Pulsed-beam damage yield: squaring the mean instead of averaging the square

The first of the two calculations below is wrong. It squares the time-averaged concentration of mobile defects where the damage rate calls for the time average of the square, and so it underestimates the damage left by a pulsed ion beam.

Model and conventions

The beam delivers an ion flux J for a time t_on and is then off for a time t_off. The period is P = t_on + t_off and the duty cycle is D = t_on/P. At the depth considered, each ion creates g mobile defects per unit depth, so the generation rate during a pulse is G = gJ. The premises are:

• There is one species of mobile defect. Its concentration C is locally uniform, with no net transport to other depths.
• Dynamic annealing removes these defects with a constant lifetime τ.
• Pairs of them form stable clusters at a rate KC² per unit volume, with constant K. The clusters neither dissolve nor trap further defects.
• Pairing consumes defects at the rate 2KC². This is taken to be small against C/τ and is left out of the balance for C.
• The implant is long enough for C to be treated as periodic. The start-up and the final decay are left out.

The balance is then

dC/dt = G − C/τ (beam on),   (1a)
dC/dt = −C/τ (beam off).   (1b)

Angle brackets denote an average over one period. We abbreviate x = t_on/τ, y = t_off/τ, a = exp(−x) and b = exp(−y).

The yield Y is the number of clusters formed per mobile defect generated, that is, the mean cluster formation rate divided by the mean generation rate GD. A fluence Φ leaves a cluster concentration N = YgΦ. A continuous beam of flux J holds C at Gτ, so its yield is

Y_cw = KGτ².   (2)

The wrong attempt

Integrate (1a) and (1b) over one period. Since C returns to its starting value, generation equals loss: G·t_on = ⟨C⟩P/τ. Hence

⟨C⟩ = GτD.   (W1)

Insert this concentration into the rate law:

mean formation rate = K⟨C⟩² = KG²τ²D².   (W2, wrong)

Divide by GD:

Y = KGτ²D = Y_cw·D.   (W3, wrong)

This answer has the right dimensions and reduces to (2) at t_off = 0, so neither check exposes it.

The symptom

Hold J, t_on and Φ fixed and lengthen the pause. The number of pulses, Φ/(J·t_on), stays the same. According to (W3) the damage falls toward zero as 1/P, however long the pause already is. But once t_off is many lifetimes, the defects of one pulse have decayed before the next arrives, and further waiting cannot change what the next pulse does. The yield has to level off.

This objection can be made into a bound. A pulse that starts at a concentration C₀ ≥ 0 has, from (1a),

C(t) = Gτ[1 − exp(−t/τ)] + C₀·exp(−t/τ).   (3)

Drop the second term and count just the clusters formed while the beam is on. Both steps lower the count. With w = t/τ,

Y/Y_cw ≥ f_min = (1/x) ∫₀ˣ [1 − exp(−w)]² dw = 1 − 2(1 − a)/x + (1 − a²)/(2x).   (4)

This floor is positive and does not depend on t_off. The wrong answer Y/Y_cw = D falls below it whenever t_off > t_on(1/f_min − 1), so it contradicts the equations it came from.

The faulty line

Line (W1) is correct, because the balance is linear in C. The fault is in (W2). Clusters form at the instantaneous rate KC², whose mean is K⟨C²⟩, and

⟨C²⟩ = ⟨C⟩² + ⟨(C − ⟨C⟩)²⟩.   (5)

Line (W2) discards the last term, the variance. This is positive whenever C varies in time, so the wrong yield is too low for every t_off > 0. Comparison with (2) shows what (W3) really describes: a continuous beam with the reduced flux JD.

The mended derivation

First find the periodic state. Let C₀ be the concentration at the start of a pulse and C₁ that at its end. Equation (3) gives C₁ = Gτ(1 − a) + aC₀, and the decay (1b) gives C₀ = bC₁. Therefore

C₁ = Gτ(1 − a)/(1 − ab),
C₁ − C₀ = Gτ(1 − a)(1 − b)/(1 − ab).   (6)

Next multiply (1a) and (1b) by C and integrate over one period. The left side is the integral of ½ d(C²)/dt, which vanishes by periodicity. The source acts during the pulse alone, so

⟨C²⟩P = Gτ ∫_on C dt.   (7)

Integrating (1a) over the pulse gives the remaining integral:

∫_on C dt = Gτ·t_on − τ(C₁ − C₀).   (8)

Combining (6), (7) and (8) gives

⟨C²⟩ = G²τ² [t_on − τ(1 − a)(1 − b)/(1 − ab)]/(t_on + t_off).   (9)

The yield is K⟨C²⟩/(GD), or

Y = Y_cw·f, with f = 1 − (1 − a)(1 − b)/[x(1 − ab)].   (10)

At t_off = 0 we have b = 1 and f = 1, the continuous beam. For long pauses b → 0, and f tends to the plateau

f_∞ = 1 − (1 − a)/x.   (11)

The plateau exceeds the floor (4) by (1 − a)²/(2x), which is the contribution of clusters formed after the beam switches off. The distance from the plateau is

f − f_∞ = (1 − a)²b/[x(1 − ab)].   (12)

It decreases steadily with t_off and for long pauses is proportional to exp(−t_off/τ). A sweep of the pause at fixed fluence therefore carries the lifetime, whereas the wrong curve Y/Y_cw = D does not contain τ at all.

The size of the error

The correct yield exceeds the wrong one by the factor

R = ⟨C²⟩/⟨C⟩² = f/D.   (13)

For fast pulsing, with both x and y small, expanding (10) to second order gives R ≈ 1 + y²/12. For long pauses R approaches f_∞(1 + t_off/t_on), which grows without limit.

Take a GaAs implant with pulsed nitrogen ions at 20 °C, with J = 10¹³ cm⁻² s⁻¹, t_on = 1 ms and Φ = 10¹⁴ cm⁻². Represent the target by the model above, with assumed values τ = 2 ms, g = 1 nm⁻¹ and K = 10⁻¹⁷ cm³/s. The material, the ion and the temperature enter through these three parameters, so the results are the model's and are not measured properties of GaAs. The factor R depends on τ but not on g or K.

These values give G = 1.00 × 10²⁰ cm⁻³ s⁻¹ and Y_cw = 0.00400. A continuous beam of flux J would leave N = 4.00 × 10¹⁸ cm⁻³. Because C cannot exceed Gτ, the ratio of the omitted pairing loss to the retained loss, 2KCτ, is at most 2KGτ² = 0.0080.

t_off (ms) | wrong Y/Y_cw = D | correct Y/Y_cw = f | R
1 | 0.500 | 0.510 | 1.02
5 | 0.167 | 0.240 | 1.44
10 | 0.091 | 0.215 | 2.37
20 | 0.048 | 0.213 | 4.47
50 | 0.020 | 0.213 | 10.87

The correct yield levels off at f_∞ = 0.213. The wrong one keeps falling and drops through the floor f_min = 0.0582 at t_off = 16.2 ms.

The plot below shows the correct relative yield f and the wrong one D against t_off, with t_on = 1 ms and τ = 2 ms held fixed; both axes are logarithmic, so the vertical gap between the curves measures the factor R. The curves nearly coincide while the pause is shorter than τ. After a few lifetimes f has settled on its plateau, whereas D goes on falling as 1/P and passes below the floor (4).

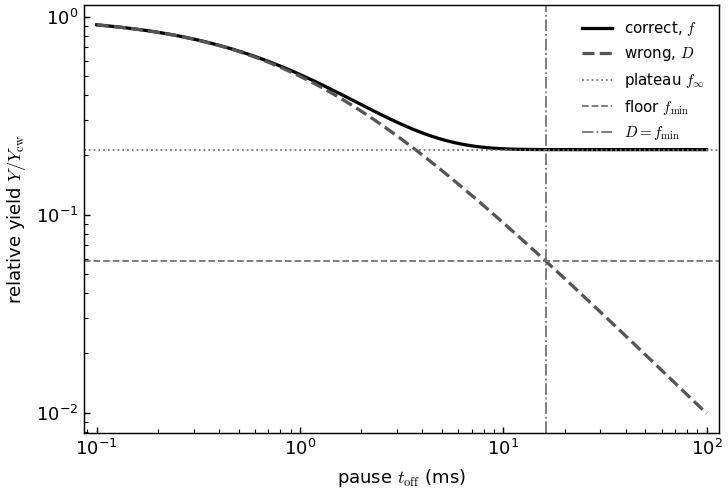

At t_off = 20 ms the concentration peaks at C₁ = 7.87 × 10¹⁶ cm⁻³, while its mean is 9.52 × 10¹⁵ cm⁻³. The wrong calculation predicts N = 1.90 × 10¹⁷ cm⁻³ and the mended one gives N = 8.52 × 10¹⁷ cm⁻³. The slip misses 78 % of the damage.

Two consequences follow for this pulse pattern. A value of K fitted to the damage with (W3) comes out too large by the factor R = 4.47. And since (W3) is the yield of a continuous beam of flux JD, the pulsed beam leaves 4.47 times as much damage as a continuous beam with the same mean flux and the same fluence.